\section*{How a bake that loses acid responds to a change}

A chemically amplified KrF resist contains triflic acid after exposure. During the post-exposure bake the acid removes protecting groups from the polymer, and it also evaporates through the top surface. The question is how the protected fraction at the end of the bake responds when one condition is changed: the bake time, the initial acid, the film thickness or the bake temperature. Each change is first judged by reasoning and then calculated.

\subsection*{Model and conventions}

Let $h$ be the acid concentration divided by the initial concentration of acid generator, and let $m$ be the concentration of protected groups divided by its value at the start of the bake. Thus $m=1$ at $t=0$, and a smaller $m$ means more deprotection. The premises are as follows.

\begin{itemize}
\item The exposed area is wide and uniform, and the acid stays evenly distributed through a film of constant thickness $d$.
\item Evaporation is the sole loss of acid. The flux out of the film is proportional to the acid concentration, with an evaporation velocity $v$, and no acid returns from the gas.
\item Deprotection does not consume acid. Its rate is first order in protected groups and of order $n>0$ in acid.
\item The temperature is constant from the start to the end of the bake.
\end{itemize}

The acid balance for a unit area of film is $d\,(\mathrm{d}h/\mathrm{d}t)=-vh$. Hence
\begin{equation}
\frac{\mathrm{d}h}{\mathrm{d}t}=-k_L h,\qquad k_L=\frac{v}{d},\qquad h(t)=h_0e^{-k_Lt}.
\label{eq:acid}
\end{equation}
The deprotection rate is
\begin{equation}
\frac{\mathrm{d}m}{\mathrm{d}t}=-k\,h^n m,
\label{eq:rate}
\end{equation}
where $k$ has the unit of inverse time because $h$ is a pure number.

\subsection*{The saturating result}

Dividing Eq.~\eqref{eq:rate} by $m$ and integrating from the start of the bake gives the deprotection exponent $S=-\ln m$:
\begin{equation}
S(t)=k h_0^n\int_0^t e^{-nk_Lt'}\,\mathrm{d}t'
=\frac{k h_0^n}{n k_L}\left(1-e^{-nk_Lt}\right).
\label{eq:S}
\end{equation}
The factor $n$ appears with $k_L$ because the rate follows $h^n$, which decays $n$ times as fast as $h$ on a logarithmic scale. The protected fraction is therefore
\begin{equation}
m(t)=\exp\left[-A\left(1-e^{-x}\right)\right],\qquad
A=\frac{k h_0^n}{n k_L},\qquad x=nk_Lt.
\label{eq:m}
\end{equation}
As $t\to\infty$ the bracket tends to 1 and the protected fraction tends to a nonzero plateau,
\begin{equation}
m_\infty=e^{-A}.
\label{eq:plateau}
\end{equation}
An endless bake does as much deprotection as a bake of duration $1/(nk_L)$ with the acid held at its initial concentration.

If a change multiplies $S$ by a factor $R$, the new protected fraction is
\begin{equation}
m'=e^{-RS}=m^R.
\label{eq:R}
\end{equation}
Since $0<m<1$, a factor $R>1$ means fewer protected groups and $R<1$ means more. Each question below thus asks for $R$.

\subsection*{The reference bake}

The model film has a thickness of 400 nm and is baked for 60 s at 383 K. The assumed parameters at this temperature are $k=0.3\ \mathrm{s^{-1}}$, $n=1.5$, $h_0=0.3$ and $v=8\ \mathrm{nm\,s^{-1}}$. All numerical results belong to this model.

Equation~\eqref{eq:acid} gives $k_L=0.0200\ \mathrm{s^{-1}}$, so that $x=1.80$ and $A=1.64$. The bake ends at $m=0.254$, while the plateau lies at $m_\infty=0.193$. The equivalent duration $1/(nk_L)$ of an endless bake is 33.3 s. With the same initial acid and no evaporation, the protected fraction after 60 s would be $\exp(-kh_0^nt)=0.0519$.

\subsection*{Change 1: double the bake time}

\textbf{Reasoning.} More time allows more deprotection, so $m$ must fall. The second half of the longer bake repeats the first half with less acid. At its start the acid has shrunk by the factor $e^{-k_Lt}$, and the rate per protected group by $e^{-nk_Lt}=e^{-x}$. The second half therefore adds $e^{-x}S$ to the exponent. The gain is smaller than the doubling of $S$ that a film without acid loss would show, and $m$ must stay above the plateau.

\textbf{Calculation.} The two contributions add to
\begin{equation}
R_1=\frac{1-e^{-2x}}{1-e^{-x}}=1+e^{-x}.
\label{eq:time}
\end{equation}
Here $R_1=1.17$, and $m$ falls from 0.254 to 0.202. The plateau at 0.193 is unchanged, because $A$ does not contain the bake time.

\subsection*{Change 2: start with more acid}

The dose is raised until $h_0$ is 0.36 instead of 0.3. Time, thickness and temperature keep their reference values.

\textbf{Reasoning.} Evaporation is first order, so the acid is larger by the same factor at every moment of the bake. The rate per protected group rises by that factor to the power $n$, again at every moment. The exponent $S$ and the plateau exponent $A$ must grow by equal factors. Unlike a longer bake, this change lowers the plateau itself.

\textbf{Calculation.} With $h_0'$ as the new initial acid,
\begin{equation}
R_2=\left(\frac{h_0'}{h_0}\right)^n.
\label{eq:dose}
\end{equation}
This gives $R_2=1.31$ and $m=0.165$. The new value lies below the old plateau of 0.193: the added acid achieves in 60 s what no extension of the reference bake can achieve. The new plateau is 0.115.

\subsection*{Change 3: double the film thickness}

The thicker film starts with the same acid concentration, and $v$ is unchanged.

\textbf{Reasoning.} The same surface now drains twice as much acid per unit area, so $k_L$ is halved. The initial deprotection rate is unchanged, but at every later time more acid remains. Hence $m$ falls. The plateau exponent $A$ doubles, yet a bake of fixed duration gets a smaller share of it because saturation is slower. The factor $R_3$ must lie between 1 and 2.

\textbf{Calculation.} Replacing $k_L$ by $k_L/2$ in Eq.~\eqref{eq:S} gives
\begin{equation}
R_3=\frac{2\left(1-e^{-x/2}\right)}{1-e^{-x}}
=\frac{2}{1+e^{-x/2}}.
\label{eq:thickness}
\end{equation}
The last step uses $1-e^{-x}=(1-e^{-x/2})(1+e^{-x/2})$. The result is $R_3=1.42$ and $m=0.142$. The plateau moves from $m_\infty$ to $m_\infty^2=0.0374$. For the reference bake of 60 s, doubling the thickness lowers the protected fraction more than doubling the bake time does.

\subsection*{Change 4: raise the bake temperature}

The temperature is raised from $T=383$ K to $T'=393$ K. Both $k$ and $v$ are taken to follow Arrhenius laws with constant prefactors. The assumed activation energies are $E_k=0.8$ eV for deprotection and $E_L=1.2$ eV for evaporation. The two rate constants are multiplied by
\begin{equation}
f_k=\exp\left[\frac{E_k}{k_B}\left(\frac1T-\frac1{T'}\right)\right],\qquad
f_L=\exp\left[\frac{E_L}{k_B}\left(\frac1T-\frac1{T'}\right)\right],
\label{eq:factors}
\end{equation}
where $k_B$ is the Boltzmann constant. The values are $f_k=1.85$ and $f_L=2.52$.

\textbf{Reasoning.} Two effects compete. The reaction starts faster by the factor $f_k$, but the acid disappears faster by the larger factor $f_L$. The plateau exponent changes from $A$ to $(f_k/f_L)A$, which is smaller. A sufficiently short bake therefore gains from the higher temperature, and a sufficiently long one loses.

The sign at 60 s follows from a bound. The reference bake has already reached the share $1-e^{-x}=0.835$ of its plateau exponent $A$. The hotter bake, however long it lasts, stays below the share $f_k/f_L=0.735$ of that same $A$. This share is the smaller one, so the hotter bake must leave more protected groups.

\textbf{Calculation.} The full factor is
\begin{equation}
R_4(x)=\frac{f_k}{f_L}\,\frac{1-e^{-f_Lx}}{1-e^{-x}},
\label{eq:temp}
\end{equation}
with $x$ evaluated at the reference temperature. At 60 s it equals 0.871, and $m$ rises from 0.254 to 0.303. After 15 s, by contrast, the hotter film has $m=0.441$ and the reference film has $m=0.551$, so the sign of the effect is reversed.

There is a single crossing time. To show this, define $\varphi(x)=x/(e^x-1)$ and differentiate:
\begin{equation}
\frac{\mathrm{d}\ln R_4}{\mathrm{d}x}
=\frac{f_L}{e^{f_Lx}-1}-\frac{1}{e^x-1}
=\frac{\varphi(f_Lx)-\varphi(x)}{x}.
\label{eq:slope}
\end{equation}
Since $1/\varphi(x)=\int_0^1e^{xu}\,\mathrm{d}u$ increases with $x$, $\varphi$ decreases. With $f_L>1$ the slope is negative, and $R_4$ falls steadily from $f_k>1$ for short bakes to $f_k/f_L<1$ for long ones. It passes through 1 once, here at $t=40.0$ s. At that time both temperatures give the same protected fraction.

How does each change alter the course of deprotection during the bake? The plot shows $m$ against bake time for the reference film and for films with $h_0$ raised to 0.36, the thickness doubled or the temperature raised to 393 K, each with the other conditions at their reference values; the vertical line marks 60 s. The hotter film deprotects fastest at first but crosses the reference curve and levels off above it, whereas more acid or a thicker film keeps $m$ below the reference throughout the bake.

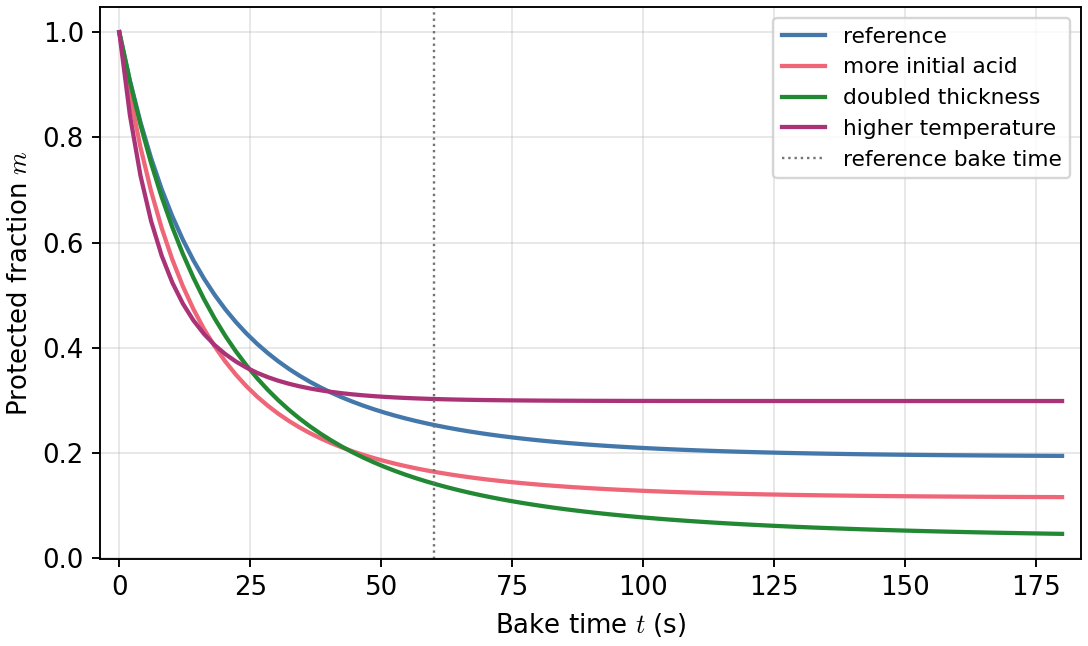

\subsection*{The responses side by side}

The table lists the protected fraction after the stated change and the plateau that belongs to the changed conditions. The bake lasts 60 s except in the row with doubled time.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $R$ & $m$ & $m_\infty$\\
\hline
None & 1 & 0.254 & 0.193\\
Bake time doubled & 1.17 & 0.202 & 0.193\\
Initial acid raised to 0.36 & 1.31 & 0.165 & 0.115\\
Thickness doubled & 1.42 & 0.142 & 0.0374\\
Temperature raised to 393 K & 0.871 & 0.303 & 0.299\\
\hline
\end{tabular}
\end{center}

\subsection*{Using the response to reach a target}

Suppose that the protected fraction must fall to $m_t=0.15$ at the reference temperature and thickness. This target lies below the reference plateau, so no bake time reaches it with $h_0=0.3$. The initial acid has to increase. Solving Eq.~\eqref{eq:m} for $h_0$ gives
\begin{equation}
h_0=\left[\frac{n k_L\ln(1/m_t)}{k\left(1-e^{-nk_Lt}\right)}\right]^{1/n}.
\label{eq:target}
\end{equation}
For a bake of 60 s the required value is $h_0=0.372$. A longer bake reduces the requirement, but $h_0$ must still exceed the limit of Eq.~\eqref{eq:target} for $t\to\infty$, which is 0.330. Below that limit the acid evaporates before it has done enough deprotection, and added bake time cannot make up the difference.